Silicon-crossing count for any sequence of stacking orientations

1. Premises and conventions

(a) N dies, N ≥ 2, are stacked and numbered k = 1 (bottom) to N (top).
(b) Each die is a silicon body with a wiring layer on one side. That side is the face; the bare silicon side is the back.
(c) The device layer is treated as a plane of zero thickness at the boundary between body and wiring layer.
(d) The bond layers between dies contain no silicon.
(e) Every die covers the whole lateral region used by the signal, so the signal cannot pass round the edge of a die.
(f) A crossing is a full passage through one silicon body, from one of its surfaces to the other.
(g) The signal runs from device plane 1 to device plane N without turning back in height. Sideways runs in wiring layers are allowed. Section 6 drops the condition on turning back.

Orientation variable:
s_k = +1 if the face of die k points up,
s_k = −1 if the face of die k points down.

"Inward" means towards the rest of the stack: up for die 1, down for die N. Let e be the number of end dies whose back faces inward, so e = 0, 1 or 2.

Claim: the number of silicon bodies crossed is

X = N − 2 + e.

2. One hop between neighbours

Split the route into N − 1 hops. Hop k runs from device plane k up to device plane k+1.

Leaving die k upwards:
- Face up: the wiring layer lies above the device plane. No silicon is crossed.
- Face down: the body lies above the device plane. One body is crossed.
Both cases are contained in (1 − s_k)/2.

Entering die k+1 from below:
- Face up: the body lies below the device plane. One body is crossed.
- Face down: the wiring layer lies below the device plane. No silicon is crossed.
Both cases are contained in (1 + s_{k+1})/2.

The bond layer adds nothing, by (d). The hop therefore crosses

c_k = (1 − s_k)/2 + (1 + s_{k+1})/2
    = 1 + (s_{k+1} − s_k)/2.

The four cases, with U for face up and D for face down, lower die first:

U D   face-to-face   c = 0
U U   back-to-face   c = 1
D D   back-to-face   c = 1
D U   back-to-back   c = 2

3. Sum over the stack

No body is counted twice. Die k has one body, on one side of its device plane. The hop arriving from below and the hop leaving upwards use opposite sides of that plane, so one hop at most contains the body.

Add the hops:

X = Σ_{k=1}^{N−1} c_k
  = (N − 1) + (1/2) Σ_{k=1}^{N−1} (s_{k+1} − s_k).

In the last sum each interior s_k, with 2 ≤ k ≤ N − 1, appears once with a plus sign and once with a minus sign. These terms cancel, leaving

X = N − 1 + (s_N − s_1)/2.

Now express the end orientations through e. The back of die 1 faces inward when s_1 = −1; the back of die N faces inward when s_N = +1. Hence

e = (1 − s_1)/2 + (1 + s_N)/2 = 1 + (s_N − s_1)/2.

Substitute (s_N − s_1)/2 = e − 1:

X = N − 1 + e − 1 = N − 2 + e.

This is the claim. Since e runs from 0 to 2, N − 2 ≤ X ≤ N.

Reading of the terms: each of the N − 2 interior dies is passed from one side to the other, so its body is crossed once whichever way it faces. Each end die is passed on its inward side alone, so its body counts when its back faces inward.

4. What interior bonds do

Turn over one interior die j. Then s_j changes by Δ = ±2. The hop below it changes by +Δ/2, the hop above it by −Δ/2. The total stays the same.

Consequently, at fixed N and fixed end orientations, no arrangement of the interior dies alters X. To count the bonds by type, let

f = number of face-to-face bonds,
m = number of back-to-face bonds,
b = number of back-to-back bonds.

There are N − 1 bonds, and the hop table gives the crossings:

f + m + b = N − 1,
X = m + 2b.

Eliminate m:

X = N − 1 + b − f.

Compare with X = N − 2 + e:

b − f = e − 1.

So e = 0 requires one more face-to-face bond than back-to-back bonds; e = 1 requires equal numbers; e = 2 requires one more back-to-back bond. With the ends fixed, each additional face-to-face bond comes with an additional back-to-back bond.

Examples for N = 4, written from bottom to top:

Sequence   hops c_1, c_2, c_3   e   X
U D U D    0, 2, 0              0   2
U U D D    1, 0, 1              0   2
U U U U    1, 1, 1              1   3
U D U U    0, 2, 1              1   3
D U D U    2, 0, 2              2   4
D D U U    1, 2, 1              2   4

Rows with equal e have equal X, though their bonds differ.

5. All sequences at once

Give each hop a factor x^c. Arrange the factors in a matrix, with the row for the lower die and the column for the upper die, both in the order U, D:

M = [ x    1 ]
    [ x²   x ]

A matrix product sums over the orientation of the shared die. The entries of M^(N−1) therefore list all stacks with given ends, each stack contributing x^X.

M is the column (1, x) times the row (x, 1). The row times the column is x + x = 2x. Each further factor M thus multiplies the result by 2x:

M^(N−1) = (2x)^(N−2) M.

The factor 2^(N−2) counts the interior orientations. The power of x is N − 2 plus the exponent in M, which is the e of the chosen ends. Every interior arrangement thus gives the same X.

Adding the four entries gives (2x)^(N−2) (1 + x)². Of the 2^N sequences, 2^(N−2) have X = N − 2, 2^(N−1) have X = N − 1, and 2^(N−2) have X = N.

6. Routes that turn back

Drop the condition in (g) that the signal never turns back, but keep the route inside the region of (e).

Take a body lying between the two end device planes. The route starts on or below its lower surface and finishes on or above its upper surface. Each crossing changes the side, so the number of crossings of this body is odd, and at least 1.

Take a body outside that interval. The route starts and finishes on the same side of it, so the number of crossings is even, possibly 0.

There are X bodies between the planes. The total number of crossings is therefore X + 2r, with r = 0, 1, 2, … . The count N − 2 + e is the minimum, and a route that never turns back attains it.

7. Signals from outside the stack

Let a signal enter through the lower outer surface of the stack and rise to device plane j. It passes the j − 1 dies below completely. It also crosses the body of die j if that die is face up. The number of crossings is

B_j = j − 1 + (1 + s_j)/2.

Subtracting two such counts gives the result for any two device planes i < j:

X_ij = B_j − B_i = j − i + (s_j − s_i)/2.

For i = 1 and j = N this is the formula of section 3, obtained here by counting the bodies beneath each plane.

8. Vertical distance

Let all dies have body thickness t and wiring thickness w, and let each bond layer have thickness g.

In a hop, each of the two die sides passed is either a body or a wiring layer. The hop therefore crosses 2 − c_k wiring layers. Over the stack this gives

2(N − 1) − X = N − e wiring layers.

The vertical distance between the end device planes is

L = (N − 2 + e) t + (N − e) w + (N − 1) g.

Check from heights: the lower surface of die k is at (k − 1)(t + w + g). Its device plane is higher by t if it is face up, and by w if it is face down, which is (t + w)/2 + s_k (t − w)/2. Subtracting the heights of planes N and 1:

L = (N − 1)(t + w + g) + (t − w)(s_N − s_1)/2.

With (s_N − s_1)/2 = e − 1, the coefficients of t, w and g are N − 2 + e, N − e and N − 1, as above.

9. Numerical illustration: two dies bonded face-to-face

Model stack with assumed thicknesses: t = 50 µm, w = 5 µm, g = 0.5 µm.

The bottom die is face up and the top die face down: N = 2, s_1 = +1, s_2 = −1. No back faces inward, so e = 0 and

X = 2 − 2 + 0 = 0.

The signal between the two device layers crosses no silicon. Its vertical distance is

L = 2w + g = 10.5 µm.

A signal entering from below the pair still has silicon to cross: B_1 = 0 + 1 = 1 and B_2 = 1 + 0 = 1. Either device layer is reached through one body, that of the bottom die.

Turning over the top die gives e = 1, X = 1 and L = t + w + g = 55.5 µm. Turning over the bottom die as well gives the back-to-back pair, with e = 2, X = 2 and L = 2t + g = 100.5 µm.

Face-to-face, back-to-face and back-to-back pairs are compared in the plot by their vertical distance L as the body thickness t varies, with w = 5 µm and g = 0.5 µm held fixed. The face-to-face line is flat, while the other two rise with slopes 1 and 2, the number of bodies crossed. All three lines start from the same point at t = w, where a body is as thick as a wiring layer.

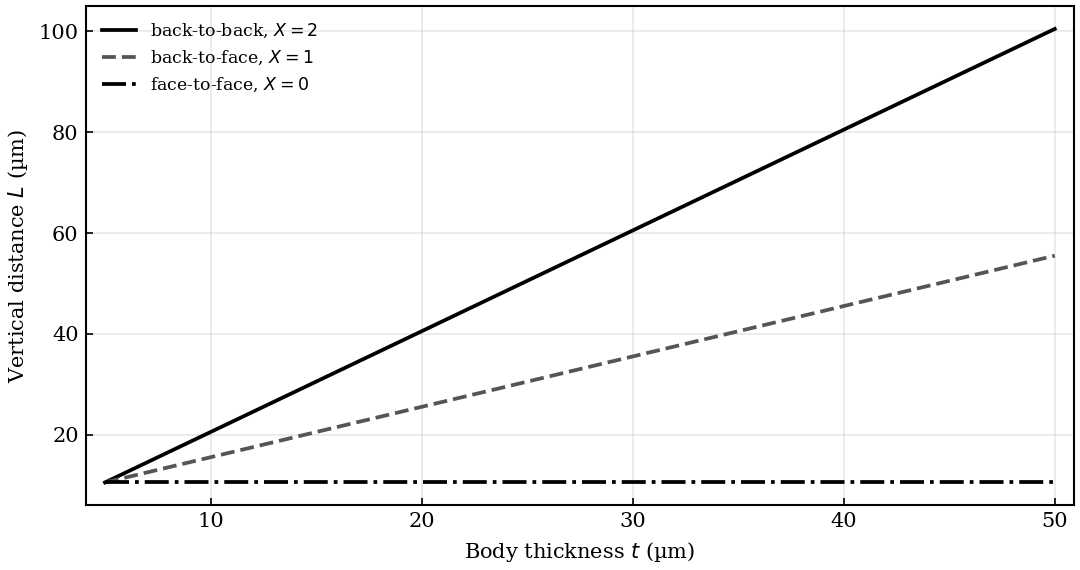

